Quadratic and cubic Stark terms of hydrogenic parabolic states

1. Premises and conventions

One nonrelativistic electron, without spin, moves around a fixed point nucleus of charge Z > 0 in a uniform static electric field F along +z. We use atomic units: lengths in Bohr radii a₀, energies in hartrees Eₕ and fields in Eₕ/(ea₀), where e is the elementary charge. The electron has charge −1, so its potential energy in the field is +Fz and

H = −½∇² − Z/r + Fz.   (1)

We seek the energy as a formal power series in F that starts from a bound level,

E = E₀ + E₁ + E₂ + E₃ + O(F⁴),

where Eⱼ is proportional to Fʲ. All equations below are solved order by order in F, at fixed Z and fixed quantum numbers.

2. Separation in parabolic coordinates

Define ξ = r + z and η = r − z, and let φ be the azimuth. Then r = (ξ + η)/2, z = (ξ − η)/2 and

∇² = [4/(ξ + η)] [∂/∂ξ (ξ ∂/∂ξ) + ∂/∂η (η ∂/∂η)] + [1/(ξη)] ∂²/∂φ².

Put ψ = u₁(ξ) u₂(η) exp(imφ), with integer m, and multiply (H − E)ψ = 0 by r. The Coulomb term becomes the constant −Z, the field term becomes F(ξ² − η²)/4, and the azimuthal term becomes (m²/4)(1/ξ + 1/η). After division by ψ, a function of ξ and a function of η add up to Z. Each must therefore be a constant:

−(ξu₁′)′ + [m²/(4ξ) − Eξ/2 + Fξ²/4] u₁ = Z₁u₁,
−(ηu₂′)′ + [m²/(4η) − Eη/2 − Fη²/4] u₂ = Z₂u₂,   (2)

Z₁ + Z₂ = Z.   (3)

We treat E as a parameter in (2) and the separation constants Z₁ and Z₂ as eigenvalues. Condition (3) then fixes E.

Since E₀ < 0, we can define

ε = √(−2E),   λ = F/(4ε³).   (4)

Set x = εξ in the first equation of (2) and divide by ε. The result is

(K + λx²) u = βu,   K = −(d/dx) x (d/dx) + m²/(4x) + x/4,   (5)

with β = Z₁/ε. The second equation, with x = εη, takes the same form with −λ in place of λ and β = Z₂/ε. One eigenvalue problem thus serves for both.

3. The unperturbed problem

The operator K is self-adjoint for the scalar product ∫uv dx over 0 < x < ∞, with functions that are finite at the origin and decay at infinity. Write μ = |m| and u = x^(μ/2) exp(−x/2) w(x). Then Ku = βu becomes Laguerre's equation,

xw″ + (μ + 1 − x)w′ + [β − (μ + 1)/2] w = 0.

The boundary conditions require the square bracket to be an integer j = 0, 1, 2, …, and w is then the associated Laguerre polynomial Lⱼ^μ(x). We label each normalised eigenfunction by its eigenvalue ν:

ν = j + (μ + 1)/2,
|ν⟩ = √[j!/(j + μ)!] x^(μ/2) exp(−x/2) Lⱼ^μ(x).   (6)

At fixed m these functions form a complete orthonormal set, and the eigenvalues are nondegenerate with unit spacing. Nondegenerate Rayleigh–Schrödinger perturbation theory therefore applies to (5), although the hydrogenic levels themselves are degenerate.

4. Matrix elements of the perturbation

The Laguerre recurrence

xLⱼ^μ = (2j + μ + 1)Lⱼ^μ − (j + 1)Lⱼ₊₁^μ − (j + μ)Lⱼ₋₁^μ,

combined with the normalisation in (6), gives

x|ν⟩ = 2ν|ν⟩ − √b(ν + ½) |ν + 1⟩ − √b(ν − ½) |ν − 1⟩,   (7)

where b(s) = s² − m²/4. It is convenient to define also

B(t) = b(t − ½) b(t + ½) = t⁴ − (1 + m²)t²/2 + (1 − m²)²/16.

Let V(ν, ν′) = ⟨ν|x²|ν′⟩, which is real and symmetric. Applying (7) twice gives

V(ν, ν) = 4ν² + b(ν + ½) + b(ν − ½) = 6ν² + (1 − m²)/2,
V(ν, ν ± 1) = −4(ν ± ½) √b(ν ± ½),
V(ν, ν ± 2) = √B(ν ± 1),   (8)

and zero for states more than two steps apart.

The lowest states need no separate treatment. Any term that would reach below j = 0 contains the factor b(ν − ½) = j(j + μ), which vanishes for j = 0, or the factor b(ν − 3/2) = (j − 1)(j − 1 + μ), which vanishes for j = 1.

5. The separation constants to third order

Write the eigenvalue of (5) as

β(ν, λ) = ν + c₁λ + c₂λ² + c₃λ³ + O(λ⁴).

In the sums below, p and q take the values ±1 and ±2. The intermediate state |ν + p⟩ has the denominator ν − (ν + p) = −p.

First order. The coefficient is the diagonal element,

c₁ = 6ν² + (1 − m²)/2.   (9)

Second order. The coefficient is c₂ = −Σ V(ν, ν + p)²/p. The terms p = ±1 give

−16[(ν + ½)² b(ν + ½) − (ν − ½)² b(ν − ½)] = −64ν³ − 16ν + 8m²ν,

and the terms p = ±2 give

−½[B(ν + 1) − B(ν − 1)] = −4ν³ − 3ν + m²ν.

Their sum is

c₂ = −ν(68ν² − 9m² + 19).   (10)

Third order. The Rayleigh–Schrödinger formula reads

c₃ = Σ V(ν, ν + p) V(ν + p, ν + q) V(ν + q, ν)/(pq) − V(ν, ν) Σ V(ν, ν + p)²/p²,

where the first sum runs over both p and q. We combine its terms p = q with the second sum. By (8), V(ν + p, ν + p) − V(ν, ν) = 6p(2ν + p), so each p contributes 6(2ν + p)V(ν, ν + p)²/p. The values p = ±1 give

T₁ = 192[(ν + ½)³ b(ν + ½) − (ν − ½)³ b(ν − ½)]
   = 960ν⁴ + (480 − 144m²)ν² + 12 − 12m²,

and the values p = ±2 give

T₂ = 6[(ν + 1)B(ν + 1) − (ν − 1)B(ν − 1)]
   = 60ν⁴ + (102 − 18m²)ν² + (27 − 30m² + 3m⁴)/4.

A nonzero term with p ≠ q links three different states, no two of them more than two steps apart. They must be consecutive: t − 1, t and t + 1. By (8), the product of their three matrix elements is 16C(t), with C(t) = (t² − ¼)B(t).

The pairs (p, q) = (1, 2), (−1, 1) and (−1, −2) have t = ν + 1, ν and ν − 1. Each pair occurs in both orders, so their weights 2/(pq) are 1, −2 and 1. Hence

T₃ = 16[C(ν + 1) − 2C(ν) + C(ν − 1)]
   = 480ν⁴ + (336 − 96m²)ν² + 14 − 16m² + 2m⁴.

Adding T₁, T₂ and T₃ gives

c₃ = 6ν²(250ν² − 43m² + 153) + (131 − 142m² + 11m⁴)/4.   (11)

6. Imposing Z₁ + Z₂ = Z

Let n₁ and n₂ be the values of j in the ξ and η equations, and ν₁ and ν₂ the corresponding values of ν. Define

n = ν₁ + ν₂ = n₁ + n₂ + |m| + 1,   k = ν₁ − ν₂ = n₁ − n₂.

Condition (3) becomes

Z/ε = β(ν₁, λ) + β(ν₂, −λ).   (12)

The even orders of the two eigenvalues add, and the odd orders subtract. The terms of c₁ and c₃ that do not depend on ν therefore cancel. With ν₁ = (n + k)/2 and ν₂ = (n − k)/2 we have

ν₁² − ν₂² = nk,
ν₁³ + ν₂³ = n(n² + 3k²)/4,
ν₁⁴ − ν₂⁴ = nk(n² + k²)/2.

Inserting (9), (10) and (11) into (12) and dividing by n gives

Z/(nε) = 1 + A₁λ + A₂λ² + A₃λ³ + O(λ⁴),   (13)

A₁ = 6k,
A₂ = −(17n² + 51k² − 9m² + 19),
A₃ = 6k(125n² + 125k² − 43m² + 153).

At zero field ε = Z/n, so n is the principal quantum number. For each m there are n − |m| pairs (n₁, n₂), and the sum over |m| ≤ n − 1 is n². The product states thus account for the whole degenerate level.

7. Solving for the energy

Equation (13) is implicit, because λ depends on the energy through (4). To display this dependence, define

y = Z/(nε),   g = n³F/(4Z³).

Then λ = gy³ and E = −Z²/(2n²y²), and (13) reads

y = 1 + A₁gy³ + A₂g²y⁶ + A₃g³y⁹ + O(g⁴).

Insert y = 1 + y₁g + y₂g² + y₃g³ + O(g⁴) and compare powers of g:

y₁ = A₁,
y₂ = A₂ + 3A₁y₁ = A₂ + 3A₁²,
y₃ = A₃ + 6A₂y₁ + 3A₁(y₂ + y₁²) = A₃ + 9A₁A₂ + 12A₁³.

The binomial series gives

1/y² = 1 − 2y₁g + (3y₁² − 2y₂)g² − (2y₃ − 6y₁y₂ + 4y₁³)g³ + O(g⁴),

and therefore

E = (Z²/n²)[−½ + A₁g + (A₂ + 3A₁²/2)g² + (A₃ + 6A₁A₂ + 5A₁³)g³] + O(g⁴).   (14)

The two combinations in (14) are

A₂ + 3A₁²/2 = −(17n² + 51k² − 9m² + 19) + 54k²
   = −(17n² − 3k² − 9m² + 19),

A₃ + 6A₁A₂ + 5A₁³
   = 6k[(125n² + 125k² − 43m² + 153) − 6(17n² + 51k² − 9m² + 19) + 180k²]
   = 6k(23n² − k² + 11m² + 39).

8. Result and consequences

Restoring g = n³F/(4Z³) in (14) gives the terms of the formal series for the Hamiltonian (1):

E₀ = −Z²/(2n²),
E₁ = [3nk/(2Z)] F,
E₂ = −[n⁴/(16Z⁴)] (17n² − 3k² − 9m² + 19) F²,   (15)
E₃ = [3n⁷k/(32Z⁷)] (23n² − k² + 11m² + 39) F³.   (16)

The signs of E₁ and E₃ refer to the potential energy +Fz, with n₁ counting the nodes in ξ = r + z.

The quadratic term lowers every state. Indeed |k| + |m| ≤ n − 1 implies 3k² + 9m² < 9n², so the bracket in (15) is positive. Since k² < n², the bracket in (16) is positive too, and for k ≠ 0 the cubic term has the sign of the linear one.

States of opposite k share one parabola E₂, and the cubic term moves them off it by equal amounts, upward for k > 0 and downward for k < 0. The figure shows this by plotting E₂ + E₃ against the field for hydrogen (Z = 1) with n = 3 and m = 0. The state k = 0 has no cubic term, and its parabola lies slightly below that of k = ±2.

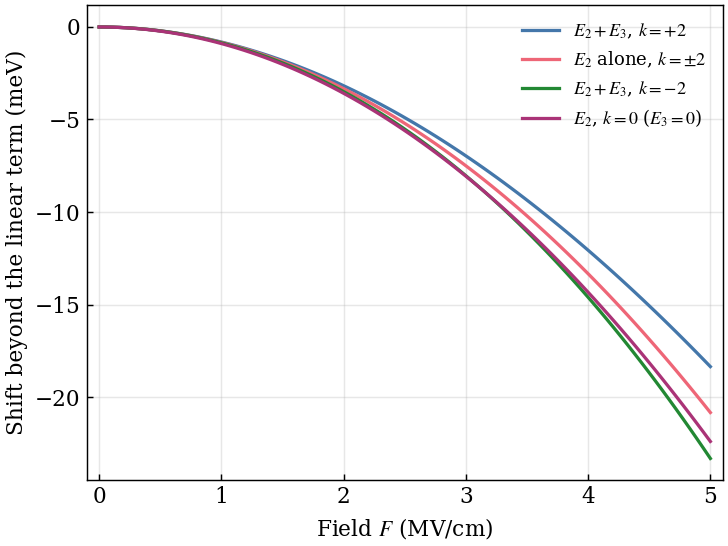

Equation (12) is unchanged when k and F both change sign. For k = 0 the energy is therefore even in F, and all odd orders vanish. The energy depends on m through m², so the states m and −m stay degenerate.

By the Hellmann–Feynman theorem, applied order by order, the dipole moment along the field is d = −⟨z⟩ = −dE/dF. With the polarisability α defined by E₂ = −αF²/2, equation (15) gives

α = n⁴(17n² − 3k² − 9m² + 19)/(8Z⁴).   (17)

9. Illustration: H 1s at 1 MV/cm

The ground state of hydrogen has Z = 1, n = 1 and k = m = 0. Hence E₁ = E₃ = 0, and (15) and (17) give

E = −½ − (9/4)F² + O(F⁴),   α = 9/2.

The atomic unit of field is 5.142 × 10⁹ V/cm. A field of 1.0 × 10⁶ V/cm therefore corresponds to F = 1.94 × 10⁻⁴, and the expansion parameter is g = F/4 = 4.86 × 10⁻⁵.

Both separated equations have ν = ½, for which (9), (10) and (11) give c₁ = 2, c₂ = −18 and c₃ = 356. It follows that Z₁ − Z₂ = ε[2c₁λ + O(λ³)] = F + O(F³). To first order, Z₁ rises from ½ by 9.72 × 10⁻⁵ and Z₂ falls by the same amount. These linear changes cancel in Z₁ + Z₂, as do the cubic ones, and the energy shift starts at second order:

E₂ = −8.51 × 10⁻⁸ Eₕ = −2.32 × 10⁻⁶ eV.

Divided by Planck's constant, this is a lowering of the level by 5.60 × 10⁸ Hz. The dipole moment induced at first order is αF = 8.75 × 10⁻⁴ ea₀, directed along the field.